# Resist blur and the log slope of split lines and trenches

## The result and its hidden premise

In $n$-fold litho-etch splitting, $n$ gratings of pitch $P$ are printed one after another, each in its own resist and displaced from the previous one by $P/n$. Every printed feature has the width $w=P/(2n)$. Let the image of one exposure, normalised to unit mean, be

$$I(x)=1+V\cos qx,\qquad q=\frac{2\pi}{P},\qquad 0<V<1 .$$

A dark line is centred on a minimum of $I$, and a bright trench on a maximum. The width-normalised image log slope at the feature edge is

$$N=w\left|\frac{d\ln I}{dx}\right|_{\rm edge}.$$

The edge lies $w/2=P/(4n)$ from the feature centre, which is a phase distance $\theta=qw/2=\pi/(2n)$. There the slope has the magnitude $qV\sin\theta$ for both tones, while the intensity is $1-V\cos\theta$ for the line and $1+V\cos\theta$ for the trench. With $wq=\pi/n$,

$$N_{\mp}=\frac{\pi V}{n}\,\frac{\sin\theta}{1\mp V\cos\theta},\qquad \theta=\frac{\pi}{2n}.$$

Here and below, the upper sign belongs to the dark line and the lower sign to the bright trench.

If $N$ is to describe the printed edge, a premise is needed: the resist must respond at each point to the light received at that same point. The premise enters when $I(x)$, the optical image, is inserted into the log slope of the quantity that decides where the resist dissolves. Diffusion of photogenerated acid breaks it. The task is to replace $I$ by the diffused image and find the first change in $N$ at fixed printed width.

## Why the sinusoid itself can stay

The setting is a dry ArF exposure with $P=$ 160 nm, $w=$ 40 nm and $V=$ 0.7, so $n=P/(2w)=2$. Take an assumed vacuum wavelength $\lambda=$ 193 nm and a lens working in air, with numerical aperture below 1.

For one illumination direction, the diffraction orders of the grating have direction sines spaced by $\lambda/P$, with $P$ measured on the wafer scale. The $k$-th harmonic of the intensity arises from pairs of orders whose sines differ by $k\lambda/P$. Two orders that both pass the lens differ by less than 2. Since $\lambda>P$ here, pairs with $k\ge 2$ cannot pass. Each illumination direction therefore contributes a constant and a sinusoid of period $P$, and so does their incoherent sum. Placing the origin at a maximum gives the stated form of $I$. The correction sought is thus one of resist response, with no second optical harmonic to add.

## The diffused image

Let $E$ be the exposure dose averaged over a period. Assume that the acid concentration after exposure is proportional to the local dose $E\,I(x)$, that exposure is uniform through the resist depth, and that no acid crosses the top or bottom surface. During the bake, the acid diffuses with constant diffusivity $D$ for a time $t$ without loss. The resist dissolves where the final acid concentration exceeds a fixed threshold.

The concentration then obeys a one-dimensional diffusion equation. Its constant part does not change, and its cosine part decays as $\exp(-q^2Dt)$. Define the diffusion length by $\sigma^2=2Dt$, the variance of the acid displacement along $x$. Up to a constant factor, the final acid concentration is $E\,B(x)$, where

$$B(x)=1+\kappa V\cos qx,\qquad \kappa=e^{-\varepsilon},\qquad \varepsilon=\frac{q^2\sigma^2}{2}=\frac{2\pi^2\sigma^2}{P^2}.$$

The first correction does not depend on the Gaussian shape of the diffusion kernel. For any even, normalised and non-negative kernel $K(u)$ with variance $\sigma^2$ and finite fourth moment,

$$\kappa=\int_{-\infty}^{\infty}K(u)\cos(qu)\,du
=1-\frac{q^2\sigma^2}{2}+r,\qquad
0\le r\le\frac{q^4}{24}\int_{-\infty}^{\infty}u^4K(u)\,du .$$

The bounds follow from $1-z^2/2\le\cos z\le 1-z^2/2+z^4/24$. To leading order, the variance alone sets the loss of modulation.

## The first correction at fixed width

Blur changes the concentration at the intended edge, so the dose is readjusted to keep that edge at the threshold. The width $w$ and the phase $\theta$ then remain fixed. The dose cancels in the logarithmic derivative, and the blurred log slope follows from the replacement $V\to\kappa V$:

$$N_{\mp}^{(\sigma)}=\frac{\pi\kappa V}{n}\,
\frac{\sin\theta}{1\mp\kappa V\cos\theta}.$$

Write $\beta=V\cos\theta$. Dividing by the unblurred value and subtracting 1 gives

$$\frac{N_{\mp}^{(\sigma)}-N_{\mp}}{N_{\mp}}
=\frac{\kappa(1\mp\beta)}{1\mp\kappa\beta}-1
=-\frac{1-\kappa}{1\mp\kappa\beta}.$$

With $\kappa=1-\varepsilon+O(\varepsilon^2)$, the first correction is

$$\boxed{\frac{\Delta N_{\mp}}{N_{\mp}}
=-\frac{\varepsilon}{1\mp V\cos(\pi/2n)}
=-\frac{2\pi^2\sigma^2/P^2}{1\mp V\cos(\pi/2n)}}$$

where $\pi/2n$ means $\pi/(2n)$. For Gaussian diffusion, expansion to the next order gives

$$\frac{\Delta N_{\mp}}{N_{\mp}}
=-\frac{\varepsilon}{1\mp\beta}
\left[1-\frac{\varepsilon}{2}\,\frac{1\pm\beta}{1\mp\beta}\right]+O(\varepsilon^3).$$

The denominator of the first correction has a direct meaning. Blur lowers the slope by the relative amount $\varepsilon$ for both tones. At the edge of a dark line it also raises the normalised concentration from $1-\beta$ to $1-\beta+\varepsilon\beta$. This adds a relative loss $\varepsilon\beta/(1-\beta)$, and the sum is $\varepsilon/(1-\beta)$. At the edge of a bright trench the concentration falls instead, which offsets part of the slope loss and leaves $\varepsilon/(1+\beta)$.

For $n=1$, $\beta=0$ and both tones lose the fraction $\varepsilon$. As $n$ increases at fixed $P$, $V$ and $\sigma$, $\cos\theta$ rises towards 1. The factor multiplying $\varepsilon$ then rises towards $1/(1-V)$ for the line and falls towards $1/(1+V)$ for the trench.

## Size in the chosen setting

Take an assumed diffusion length $\sigma=$ 10 nm. The blur parameter is $\varepsilon=$ 0.0771, and the modulation is multiplied by $\kappa=$ 0.926. At the edge of the intended feature, $\beta=$ 0.495. The model gives the following values.

| Quantity | Dark line | Bright trench |
|---|---:|---:|
| $N$ without blur | 1.54 | 0.520 |
| $N$ with blur, full expression | 1.33 | 0.494 |
| Loss of $N$, first correction (%) | 15.3 | 5.16 |
| Loss of $N$, through second order (%) | 13.5 | 5.09 |
| Loss of $N$, full expression (%) | 13.7 | 5.09 |

The relative loss of the line is more than twice that of the trench, although both come from the same diffusion length and the same image modulation. The first correction overstates the loss for both tones in this setting.

The dose readjustments have opposite signs. Keeping $E\,B$ at the edge equal to its unblurred value requires

$$\frac{E^{(\sigma)}}{E}=\frac{1\mp\beta}{1\mp\kappa\beta}.$$

The line needs a dose lower by 6.78 %, and the trench a dose higher by 2.52 %.

## What the loss means for width control

Hold the acid threshold fixed and change the dose slightly. At the edge, $d\ln E+d\ln B=0$. If each edge moves by $dx$, then $|dx|=w\,|d\ln E|/N^{(\sigma)}$. The two edges move in opposite directions, so the relative width sensitivity is

$$S_{\mp}=\left|\frac{d\ln w}{d\ln E}\right|
=\frac{2}{N_{\mp}^{(\sigma)}}
=\frac{2n}{\pi\sin\theta}\left(\frac{1}{\kappa V}\mp\cos\theta\right).$$

In this derivative the width varies around $P/(2n)$ while the image stays fixed. Subtracting the value at $\kappa=1$ gives

$$\Delta S=\frac{2n}{\pi V\sin\theta}\left(e^{\varepsilon}-1\right),$$

which is the same for line and trench. Blur thus adds equal amounts to their dose sensitivities, even though their relative losses of log slope differ. In the setting, $S$ rises from 1.30 to 1.51 for the line and from 3.85 to 4.05 for the trench. Both increments are 0.206. The line shows the larger relative change because it starts from the smaller sensitivity.

The same formula gives the cost of splitting at fixed $P$, $V$ and $\sigma$. Its prefactor contains $n/\sin[\pi/(2n)]$, which is 1 for $n=1$ and $2\sqrt2$ for $n=2$. Halving the printed width by going from $n=1$ to $n=2$ therefore multiplies the added sensitivity by $2\sqrt2$.

## A limit on the diffusion length

Suppose that blur may remove at most a fraction $f$ of the original log slope. Setting $(1-\kappa)/(1\mp\kappa\beta)=f$ and solving for $\kappa$ gives

$$\kappa=\frac{1-f}{1\mp f\beta},\qquad
\sigma_{f}=\frac{P}{\pi}
\sqrt{\frac12\ln\frac{1\mp f\beta}{1-f}} .$$

The loss increases with $\sigma$, because its derivative with respect to $\kappa$ is $-(1\mp\beta)/(1\mp\kappa\beta)^2<0$ and $\kappa$ falls with $\sigma$. Diffusion lengths below $\sigma_f$ therefore meet the requirement. For $f=$ 0.1, the limit is 8.41 nm for the dark line and 14.1 nm for the bright trench. The assumed diffusion length of 10 nm meets the trench requirement and misses the line requirement.

The plot below shows the relative loss of $N$ against the diffusion length for both tones, from the full expression and from the first correction, with $P=$ 160 nm, $w=$ 40 nm and $V=$ 0.7 held fixed. The full curve of the dark line reaches the allowed loss $f=$ 0.1 at a shorter diffusion length than that of the bright trench. The first correction lies above the full result for both tones, and the gap widens with $\sigma$, much more strongly for the line.

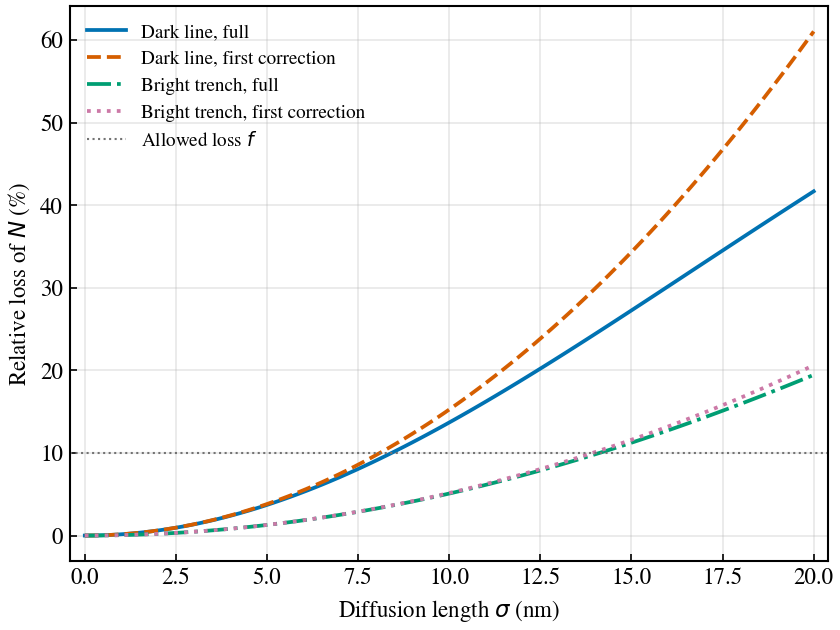

